## Viscous dissipation of a standing shear wave

### Problem

The conduction electrons inside a model metal line are treated as a uniform, spin-unpolarised electron gas of assumed density $n$ = 5 × 10²² cm$^{-3}$ on a rigid neutralising background. Their mass is taken to be the free-electron mass $m$. A transverse electric field maintains the standing shear wave

$$
\mathbf u(\mathbf r,t)=U\cos(qx)\cos(\omega t)\,\hat{\mathbf y},\qquad q=\frac{2\pi}{\lambda},
$$

with these data:

- photon energy of the drive: $\hbar\omega$ = 1 eV;
- wavelength: $\lambda$ = 100 nm;
- velocity amplitude: $U$ = 10000 m/s;
- periodic cell: one wavelength along $x$, and 100 nm along each of $y$ and $z$;
- assumed transverse exchange-correlation (xc) kernel at $\omega$: $\mathrm{Re}\,f_{\mathrm{xc}T}$ = 0.002 eV nm$^3$ and $\mathrm{Im}\,f_{\mathrm{xc}T}$ = −0.0005 eV nm$^3$.

Find

(a) the complex xc shear viscosity;

(b) the cycle-averaged power that the cell loses to the nonadiabatic xc field, and the loss per cycle;

(c) the smallest instantaneous loss rate during a cycle;

(d) the rate of change of the adiabatic energy when the driving electric field is switched off at maximum flow, in a time-local model whose real viscosity $\eta_0$ equals $\mathrm{Re}\,\eta(\omega)$. Show that in this model the adiabatic energy cannot rise afterwards.

### Solution

**Conventions and premises.** Complex amplitudes multiply $e^{-i\omega t}$, with $\omega>0$, and the physical field is the real part. Repeated indices are summed. The flow is treated to first order and the power to second order. The xc stress is taken in its local, long-wavelength form, under the premises $q\ll k_F$ and $qv_F\ll\omega$. With $k_F=(3\pi^2n)^{1/3}$ and $v_F=\hbar k_F/m$, the data give $q/k_F$ = 0.00551 and $qv_F/\omega$ = 0.0546.

Define the symmetrised velocity gradient and its traceless part,

$$
u_{ij}=\tfrac12(\partial_i u_j+\partial_j u_i),\qquad
s_{ij}=u_{ij}-\tfrac13\delta_{ij}\nabla\!\cdot\mathbf u .
$$

The nonadiabatic xc stress is

$$
\sigma_{ij}=2\eta\,s_{ij}+\zeta\,\delta_{ij}\nabla\!\cdot\mathbf u,
$$

$$
\eta=-\frac{n^2}{i\omega}f_{\mathrm{xc}T},\qquad
\zeta=-\frac{n^2}{i\omega}\left[f_{\mathrm{xc}L}-\tfrac43 f_{\mathrm{xc}T}-e_{\mathrm{xc}}''(n)\right],
$$

where $f_{\mathrm{xc}L}$ is the longitudinal kernel and $e_{\mathrm{xc}}(n)$ is the xc energy per volume. The term $e_{\mathrm{xc}}''$ removes the adiabatic local response from $\zeta$.

**Energy balance.** Let the Kohn–Sham Hamiltonian be $(\mathbf p+\mathbf a)^2/2m+v_{\mathrm{ad}}$. The vector potential $\mathbf a$ includes the charge factor, and $v_{\mathrm{ad}}$ is the sum of the static external, Hartree and adiabatic local xc potentials. With the driving electric field off, only the nonadiabatic xc part of $\mathbf a$ varies in time, and its force density is $n\,\partial_t a_j=\partial_i\sigma_{ij}$.

The expectation value of the Hamiltonian changes through its explicit time dependence:

$$
\frac{d}{dt}\left(T_s+\int n\,v_{\mathrm{ad}}\,d^3r\right)
=\int\left(n\mathbf u\cdot\partial_t\mathbf a+n\,\partial_t v_{\mathrm{ad}}\right)d^3r .
$$

Hence $dT_s/dt=\int(n\mathbf u\cdot\partial_t\mathbf a-v_{\mathrm{ad}}\,\partial_t n)\,d^3r$. The adiabatic energy $E_{\mathrm{ad}}$ is $T_s$ plus the static external, Hartree and adiabatic local xc energies. The latter three change at the rate $\int v_{\mathrm{ad}}\,\partial_t n\,d^3r$, so the terms in $v_{\mathrm{ad}}$ cancel:

$$
\frac{dE_{\mathrm{ad}}}{dt}=\int u_j\,\partial_i\sigma_{ij}\,d^3r
=-\int\sigma_{ij}\,\partial_i u_j\,d^3r .
$$

The surface term vanishes in the periodic cell. While the drive is on, its power is added to the right-hand side. The rate of loss to the nonadiabatic xc field is therefore $P=\int\sigma_{ij}\,\partial_iu_j\,d^3r$ in both cases.

**Cycle average.** For two harmonic quantities with amplitudes $A$ and $B$, the mean product is $\tfrac12\mathrm{Re}(AB^*)$. Since $\sigma_{ij}$ is symmetric and $s_{ij}$ is traceless, the cross terms drop out:

$$
\bar P=\frac12\int\left[2\,\mathrm{Re}\,\eta\sum_{ij}|s_{ij}|^2
+\mathrm{Re}\,\zeta\,|\nabla\!\cdot\mathbf u|^2\right]d^3r .
$$

Here $\mathbf u$ and $s_{ij}$ denote complex amplitudes. The real parts of the viscosities are

$$
\mathrm{Re}\,\eta=-\frac{n^2}{\omega}\mathrm{Im}\,f_{\mathrm{xc}T},\qquad
\mathrm{Re}\,\zeta=-\frac{n^2}{\omega}\mathrm{Im}\left(f_{\mathrm{xc}L}-\tfrac43f_{\mathrm{xc}T}\right).
$$

Thus $\bar P\ge0$ if neither imaginary part is positive for $\omega>0$. A shear wave has $\nabla\!\cdot\mathbf u=0$, so here the condition on $f_{\mathrm{xc}T}$ suffices.

**(a) Viscosity.** The drive has $\omega$ = 1.52 × 10¹⁵ s$^{-1}$. The formula for $\eta$ gives

$\mathrm{Re}\,\eta=-n^2\,\mathrm{Im}\,f_{\mathrm{xc}T}/\omega$ = 1.32 × 10⁻⁷ Pa s,

$\mathrm{Im}\,\eta=n^2\,\mathrm{Re}\,f_{\mathrm{xc}T}/\omega$ = 5.27 × 10⁻⁷ Pa s.

The units follow from m$^{-6}$ · J m$^3$ · s = J s m$^{-3}$ = Pa s.

**(b) Mean loss.** The amplitude of the velocity gradient is $\partial_xu_y=-qU\sin(qx)$. Hence $s_{xy}=s_{yx}=-\tfrac12qU\sin(qx)$, and

$$
\sum_{ij}|s_{ij}|^2=\tfrac12q^2U^2\sin^2(qx).
$$

The mean of $\sin^2(qx)$ over one wavelength is $\tfrac12$. For the cell volume $V$,

$$
\bar P=\tfrac14\,\mathrm{Re}\,\eta\;q^2U^2V .
$$

With $q$ = 6.28 × 10⁷ m$^{-1}$ and $V$ = 1.00 × 10⁻²¹ m$^3$,

$\bar P$ = ¼ × (1.32 × 10⁻⁷ Pa s) × (6.28 × 10⁷ m$^{-1}$)$^2$ × (10000 m/s)$^2$ × (1.00 × 10⁻²¹ m$^3$) = **1.30 × 10⁻⁵ W**.

The units are Pa s · s$^{-2}$ · m$^3$ = J/s = W. One period lasts $2\pi/\omega$ = 4.14 × 10⁻¹⁵ s, so the loss per cycle is $2\pi\bar P/\omega$ = **0.336 eV**.

**(c) Smallest instantaneous loss.** The real stress follows from $\mathrm{Re}(\eta e^{-i\omega t})$:

$$
\sigma_{xy}=-qU\sin(qx)\left[\mathrm{Re}\,\eta\cos\omega t+\mathrm{Im}\,\eta\sin\omega t\right].
$$

Multiplication by $\partial_xu_y=-qU\sin(qx)\cos\omega t$ and integration over the cell give

$$
P(t)=\tfrac14q^2U^2V\left[\mathrm{Re}\,\eta\,(1+\cos2\omega t)+\mathrm{Im}\,\eta\,\sin2\omega t\right].
$$

The oscillating part has amplitude $|\eta|$ inside the bracket. The minimum is therefore

$$
P_{\min}=\tfrac14q^2U^2V\left(\mathrm{Re}\,\eta-|\eta|\right),
$$

which equals **−4.06 × 10⁻⁵ W**. The negative sign means that the xc field returns energy during part of the cycle. A non-negative mean loss thus does not imply a monotonic energy when $\mathrm{Im}\,\eta\ne0$.

The instantaneous loss rate $P(t)$ of the cell is plotted over one period of the drive, for $\hbar\omega$ = 1 eV, $\lambda$ = 100 nm, $U$ = 10000 m/s and the assumed density, once with the complex $\eta$ of (a) and once with its imaginary part set to zero. Both curves have the same mean $\bar P$, but only the one with the complex $\eta$ falls below zero, twice in each period.

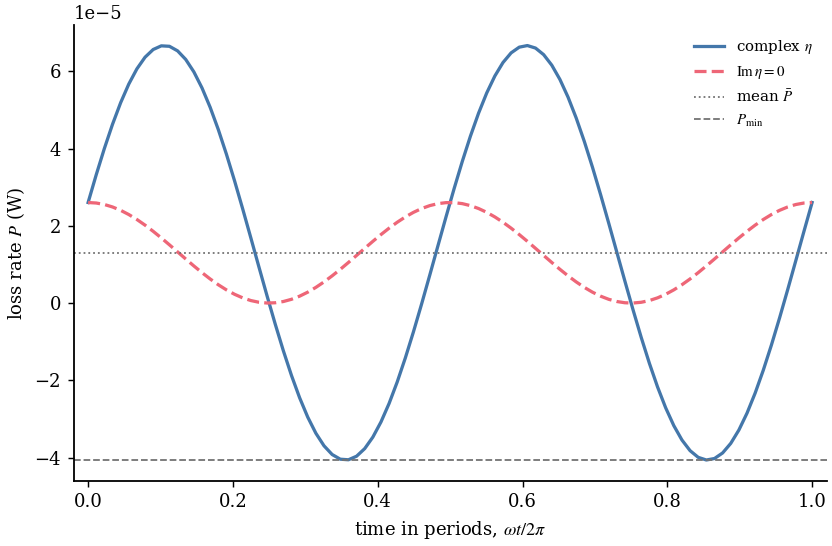

**(d) Monotonic decay.** In the time-local model, the stress at time $t$ is fixed by the velocity gradient at the same time, with real constants $\eta_0\ge0$ and $\zeta_0\ge0$. With the driving electric field off, the energy balance becomes

$$
\frac{dE_{\mathrm{ad}}}{dt}=-\int\left[2\eta_0\sum_{ij}s_{ij}^2
+\zeta_0(\nabla\!\cdot\mathbf u)^2\right]d^3r\le0 ,
$$

where $\mathbf u$ and $s_{ij}$ are now real, instantaneous fields. The integrand is a sum of non-negative terms at every instant, so $E_{\mathrm{ad}}$ cannot rise. The excitation energy, which is $E_{\mathrm{ad}}$ minus its constant ground-state value, obeys the same inequality.

At maximum flow, $\mathbf u=U\cos(qx)\,\hat{\mathbf y}$, and

$$
\left.\frac{dE_{\mathrm{ad}}}{dt}\right|_{\max\,\mathrm{flow}}=-\tfrac12\eta_0q^2U^2V .
$$

With $\eta_0=\mathrm{Re}\,\eta(\omega)$ this is **−2.60 × 10⁻⁵ W**. Its magnitude is twice the mean loss in (b), because $\cos^2\omega t$ equals 1 at maximum flow and averages to $\tfrac12$ over a cycle.

All numerical results belong to the model defined by the assumed density and kernel.